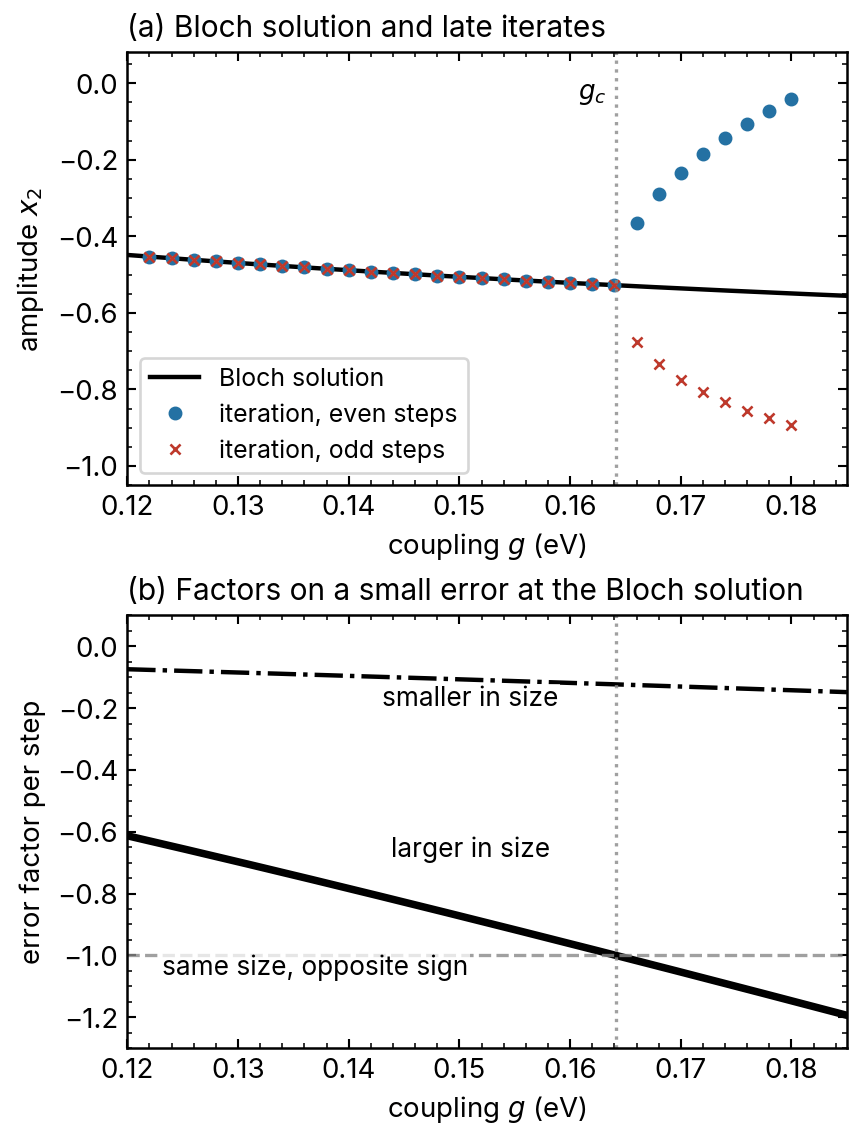

Start in the upper panel, to the right of the dotted line. The black curve runs straight on, while the blue dots and red crosses leave it on opposite sides. The solution is still there, but the iteration no longer reaches it. Why?

The system is a small model: two states at 0 and 0.8 eV, each coupled with strength $g$ to an outer state at 1.0 eV. The amplitudes $x_1$ and $x_2$ say how much of the outer state is mixed into each. We start both at zero and update again and again. For the second one,

$$x_2^{\rm new}=\frac{-g+g\,(x_1+x_2)\,x_2}{D_2},\qquad D_2=0.2\ \text{eV}.$$

Both amplitudes are negative here, so the product term is positive. Suppose they are too negative. The product is then too large, and the next values come out not negative enough. Every correction overshoots to the other side, and dividing by the small gap $D_2$ makes the overshoot large.

Now the lower panel. Two amplitudes give two independent patterns of error, and each line shows what one step does to one of them. Both lines lie below zero: that is the overshoot. What decides stability is size. Read the thick line at $g=0.15$ eV and take the fifth power of its size: about one half. Do the same at 0.18 eV: about two. So five steps halve a small error at the first coupling and double it at the second. Find where the thick line meets the dashed one, then follow the dotted line up. That is where the dots and crosses part.

Why don't they fly off altogether? While both amplitudes stay negative, the product term can only push $x_2$ upwards, so $x_2$ can't fall below $-g/D_2$. At 0.18 eV that floor is $-0.9$. Look at the last red cross: it sits almost on it. From there the product term is nearly as large as $g$, and the next step lands close to zero, at the last blue dot. From near zero, the product term is tiny, and we drop almost to the floor again. Over the range drawn, this back-and-forth is what survives.

Could we just average the two branches? Try it at 0.18 eV: the midpoint is about $-0.47$, and the black curve is clearly lower. The swings are too large to be symmetric.

Instead, go only halfway to each proposed value. An error factor $m$ then becomes $(1+m)/2$. Put in your reading of the thick line at 0.18 eV: the result is smaller than 0.1 in size. The dash-dotted line gives about 0.43. Both errors now shrink, and the run converges to the black curve. The pattern that was harmless before now sets the pace.